Question: Does a finite-difference grid pin a phase-field domain wall, and how strongly?

I am setting up a one-dimensional phase-field simulation of a domain wall in BaTiO₃ with a quartic Landau potential. The continuum wall is P = P₀ tanh(x/ξ) with ξ = 1 nm, and I use central differences with a step h = 0.5 nm. In the continuum the wall has the same energy wherever it sits, but the grid breaks that symmetry. The scheme is of second order, so should I expect a barrier of order (h/ξ)² between neighbouring grid positions? How do I calculate it, and what field does it take to push the wall over it?

Answer

The error of order (h/ξ)² is a shift of the energy that is the same at all wall positions. The part that depends on position has period h, and for the tanh profile with h ≪ ξ its amplitude is proportional to (ξ/h)³ exp(−π²ξ/h). The eight problems below derive this and then put in your numbers.

The premises are as follows. The polarisation P has one component, parallel to the wall, and depends on the coordinate x along the wall normal. The system is infinite, the energy has no elastic or electrostatic terms, and there are no thermal fluctuations. All energies are per unit wall area. Sums over n run over all integers.

Problem 1. The continuum wall

For positive constants κ and b, take

F = ∫ [ (κ/2)(dP/dx)² + (b/4)(P² − P₀²)² ] dx.

Find the wall that joins −P₀ to +P₀, and its energy σ.

Solution. Put u = P/P₀, ξ² = 2κ/(bP₀²) and s = (x − X)/ξ, where X is an arbitrary position. With primes for derivatives in s,

F = (κP₀²/(2ξ)) ∫ [ u′² + (1 − u²)² ] ds.   (1)

The Euler–Lagrange equation is u″ = −2u(1 − u²). The function u = tanh s has u′ = 1 − u² = sech² s, and one more differentiation shows that it solves this equation. The two terms of the integrand are then equal, and each integrates to

∫ sech⁴ s ds = ∫ (1 − u²) du = 4/3,

with u running from −1 to 1. Hence σ = 4κP₀²/(3ξ), whatever the wall centre X is. The factor in front of the integral in (1) equals 3σ/8.

Problem 2. The wall on the grid

Discretise (1) on the points x = nh. Evaluate the energy of the sampled tanh profile and reduce it to sums of powers of sech.

Solution. Let ε = h/ξ. Replace u′ by (uₙ₊₁ − uₙ)/ε, the central difference about the midpoint of each interval. The grid energy is

W = (3σ/8) Σₙ [ (uₙ₊₁ − uₙ)²/ε + ε(1 − uₙ²)² ].   (2)

Setting ∂W/∂uₙ = 0 gives

(uₙ₊₁ − 2uₙ + uₙ₋₁)/ε² = −2uₙ(1 − uₙ²),   (3)

so (2) is the energy that belongs to the three-point central-difference equation.

Now add the premise of a fixed profile: the wall keeps its continuum shape, and X is its single degree of freedom. Thus

uₙ = tanh sₙ,   sₙ = (nh − X)/ξ,

and W(X) denotes (2) evaluated on these values. Replacing X by X + h relabels the points, so W(X) has period h.

The subtraction formula for tanh, with sₙ₊₁ − sₙ = ε, reads

1 − uₙuₙ₊₁ = (uₙ₊₁ − uₙ) coth ε.

Write the squared difference as 2(1 − uₙuₙ₊₁) − (1 − uₙ²) − (1 − uₙ₊₁²). It becomes

(uₙ₊₁ − uₙ)² = 2(uₙ₊₁ − uₙ) coth ε − sech² sₙ − sech² sₙ₊₁.

On summing, the differences uₙ₊₁ − uₙ telescope to 1 − (−1) = 2. Define Sᵣ = ε Σₙ sechʳ sₙ for r = 2 and 4. Then

W(X) = (3σ/8) [ (4/ε) coth ε − 2S₂/ε² + S₄ ].   (4)

The whole dependence on X sits in S₂ and S₄.

Problem 3. Two Fourier transforms

Calculate Gᵣ(k) = ∫ sechʳ s · exp(iks) ds, taken over the real line, for r = 2 and 4.

Solution. For k > 0, integrate sech² s · exp(iks) anticlockwise around the strip between the real axis and the line Im s = π. The ends contribute nothing in the limit, because sech² s decays exponentially. Since sech²(s + iπ) = sech² s, the upper edge gives −exp(−πk) G₂.

The strip contains one pole, at s = iπ/2, where sech² s equals −1/(s − iπ/2)² plus a regular part. The residue of the integrand is therefore −ik exp(−πk/2), and the residue theorem gives

[1 − exp(−πk)] G₂ = 2πk exp(−πk/2).

For G₄, use the identity (sech² s)″ = 4 sech² s − 6 sech⁴ s. Its transform is −k²G₂ = 4G₂ − 6G₄. Altogether,

G₂(k) = πk/sinh(πk/2),   G₄(k) = (k² + 4) G₂(k)/6.   (5)

Both are even in k. At k = 0 they take the values 2 and 4/3, the second in agreement with Problem 1.

Problem 4. The energy as a Fourier series in the wall position

Find all Fourier coefficients of W(X) for arbitrary ε > 0.

Solution. The functions sech² and sech⁴ are smooth and decay exponentially, so the Poisson summation formula applies. With kₘ = 2πm/ε, the phase belonging to the shift X/ξ is kₘX/ξ = 2πmX/h, and

Sᵣ = Gᵣ(0) + 2 Σₘ Gᵣ(kₘ) cos(2πmX/h).   (6)

Here and below, sums over m run over 1, 2, 3, … Inserting (6) in (4) gives

W(X)/σ = A₀ + Σₘ Aₘ cos(2πmX/h).   (7)

The constant term is (3/8)[(4/ε) coth ε − 4/ε² + 4/3], that is,

A₀ = 1/2 + (3/2) [ (coth ε)/ε − 1/ε² ].   (8)

The other coefficients are

Aₘ = (3/4) G₂(kₘ) [ (kₘ² + 4)/6 − 2/ε² ].

The bracket equals 2(π²m² − 3 + ε²)/(3ε²), and by (5) G₂(kₘ) = (2π²m/ε)/sinh(π²m/ε). Therefore

Aₘ = π²m (π²m² − 3 + ε²) / [ ε³ sinh(π²m/ε) ].   (9)

In the numerator, π²m² + ε² comes from the Landau term and −3 from the gradient term. Since π² > 3, every Aₘ is positive.

Problem 5. The fine grid

For h ≪ ξ, find the mean energy, the amplitude of the oscillation and the barrier. Let ≈ mean that the ratio of the two sides tends to 1 as ε → 0.

Solution. The series coth ε = 1/ε + ε/3 − ε³/45 + … turns (8) into

A₀ = 1 − ε²/30 + O(ε⁴).

This is the second-order error you expected. It does not depend on X, so it exerts no force on the wall.

To compare the harmonics, use sinh y/sinh(my) ≤ exp[−(m − 1)y] for y > 0, together with π²/(π² − 3) < 2. Equation (9) then gives

Aₘ/A₁ < 2m³ exp[−(m − 1)π²/ε].

The sum of these bounds over m ≥ 2 vanishes as ε → 0, so [W(X) − σA₀]/(σA₁) tends to cos(2πX/h). In A₁, replace the sinh by half the growing exponential and drop ε² beside π² − 3. The amplitude of the oscillation is

σA₁ ≈ 2π²(π² − 3) σ (ξ/h)³ exp(−π²ξ/h).   (10)

This is the result for the fixed tanh profile, the energy (2) and h ≪ ξ. The energy is highest when the wall centre lies on a grid point and lowest when it lies midway between two. The barrier is

ΔW = W(0) − W(h/2) = 2σ(A₁ + A₃ + …) ≈ 2σA₁.

The exponent is the product of two quantities from Problems 3 and 4: the distance πξ/2 of the profile's nearest poles from the real x axis, and the grid wavenumber 2π/h. As h → 0, (10) vanishes faster than any power of h, so no order of a Taylor expansion in h contains the pinning.

Problem 6. The wider central difference

Repeat the calculation for the same fixed profile with u′ replaced by (uₙ₊₁ − uₙ₋₁)/(2ε).

Solution. The gradient term in (2) becomes (uₙ₊₁ − uₙ₋₁)²/(4ε). The identity of Problem 2 holds with 2ε in place of ε, and the differences now telescope to 4. Hence

Σₙ (uₙ₊₁ − uₙ₋₁)²/(4ε) = (2/ε) coth 2ε − S₂/(2ε²).

The coefficient of S₂ is a quarter of that in (4), so the −3 in (9) and (10) becomes −3/4. The period, the exponential and the power (ξ/h)³ are unchanged. The remaining problems use the scheme (2).

Problem 7. The pinning field

A uniform electric field E along the polarisation axis adds the energy density −EP. Find the largest field Eₚ at which the wall of fixed profile has a stationary position, for h ≪ ξ.

Solution. Since ∂uₙ/∂X = −(1/ξ) sech² sₙ, the field term changes with wall position at the rate

−EP₀h Σₙ ∂uₙ/∂X = EP₀S₂.

A stationary position satisfies dW/dX + EP₀S₂ = 0. One exists as long as |E| does not exceed the maximum over X of |dW/dX|/(P₀S₂). By (5) and (6), S₂ ≈ 2. By (7) and the bound on the harmonics, the largest slope is ≈ 2πσA₁/h, reached at a quarter of the period. Thus

Eₚ ≈ πσA₁/(hP₀).   (11)

With (10), this field scales as (ξ/h)⁴ exp(−π²ξ/h) at fixed σ, P₀ and ξ.

Problem 8. Your BaTiO₃ simulation

Take ξ = 1 nm and h = 0.5 nm. For the scales of energy and field, assume σ = 0.01 J/m² and P₀ = 0.25 C/m². These are round model parameters, and the results describe the discretised model, not the crystal.

(a) Find the mean shift, the barrier and the pinning field for the fixed profile.

(b) Repeat with the step equal to the lattice constant a = 3.994 Å of tetragonal BaTiO₃ (compiled value, listed by Wikipedia), and with half your original step.

(c) On your original grid, let the profile relax to solutions of (3), and compare the wall centred on a grid point with the wall centred midway.

Solution. (a) Here ε = 0.500, so π²/ε = 19.74 and exp(−π²/ε) = 2.68 × 10⁻⁹. Equation (8) gives the relative shift of the mean energy,

1 − A₀ = 0.00814.

Equation (9) gives A₁ = 3.01 × 10⁻⁶, while the limiting form (10) gives 2.90 × 10⁻⁶. The next harmonic has A₂/A₁ = 2.76 × 10⁻⁸. From the first harmonic,

ΔW/σ = 6.02 × 10⁻⁶,

ΔW = 6.02 × 10⁻⁸ J/m²,

Eₚ = 756 V/m.

Summing (2) directly at X = 0 and X = h/2 gives ΔW/σ = 6.02 × 10⁻⁶, in agreement. This ratio is fixed by h/ξ and is independent of the assumed σ and P₀.

(b) The same formulas give:

h = 0.3994 nm:   1 − A₀ = 0.00524,   ΔW/σ = 8.08 × 10⁻⁸,   Eₚ = 12.7 V/m

h = 0.25 nm:   1 − A₀ = 0.00207,   ΔW/σ = 1.25 × 10⁻¹³,   Eₚ = 3.15 × 10⁻⁵ V/m

Halving your step divides the mean shift by 3.93 and the barrier by 4.80 × 10⁷.

(c) Linearising (3) about u = 1 shows that 1 − uₙ decays as λⁿ, where λ + 1/λ = 2 + 4ε² and λ < 1. On your grid λ = 0.382. For the tail write

uₙ = 1 − zₙ − c₂zₙ² − c₃zₙ³ − c₄zₙ⁴ − …,   zₙ = z₀λⁿ.

Comparing powers of zₙ in (3) gives c₂ = −0.375, c₃ = 0.108 and c₄ = −0.0250. Use these terms for n ≥ 4 and run (3) inward to n = 0. Adjust z₀ until u₀ = 0 for the wall centred on a grid point, or until u₀ = −u₁ for the wall centred midway. The other half of each wall follows by antisymmetry. Inserting the profiles in (2) gives:

Centred on a grid point:   W/σ = 0.9913753 relaxed,   0.9918632 with the fixed profile

Centred midway:   W/σ = 0.9913549 relaxed,   0.9918572 with the fixed profile

Relaxation lowers both energies, and it lowers that of the midway wall more. Their difference grows by a factor of 3.40, so the numerical coefficient in (10) is tied to the premise of a fixed profile.

With ξ = 1 nm and h = 0.5 nm, the wall centred on a grid point therefore lies above the midway wall by 6.02 × 10⁻⁶ σ for the sampled tanh profile, and by 2.05 × 10⁻⁵ σ after relaxation.

The mean shift 1 − A₀ and the barrier 2A₁ of the fixed profile are compared below as functions of h/ξ, in units of σ and on a logarithmic scale. As the grid is refined, the shift falls only as (h/ξ)², while the barrier falls exponentially and closely follows the limiting form (10). On your grid, h/ξ = 0.500, the barrier is smaller than the shift by a factor of 1400, and the energy difference of the relaxed walls, shown as a point, also lies far below the shift.

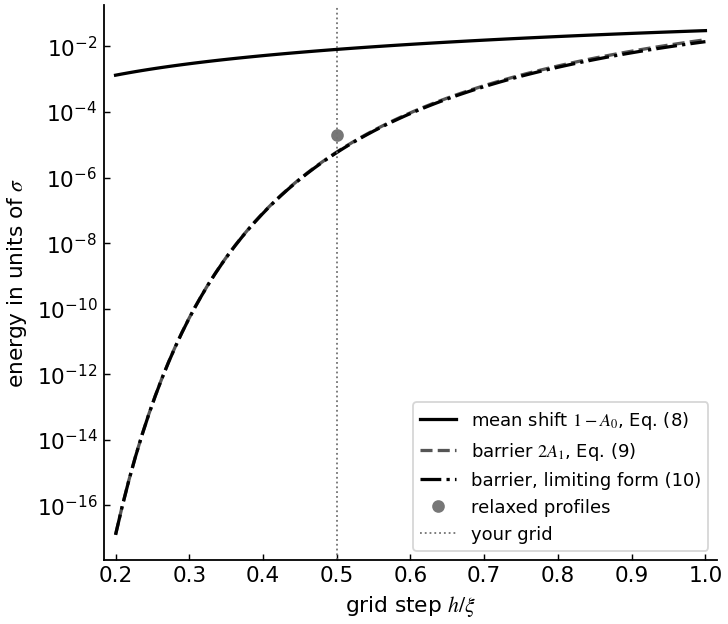

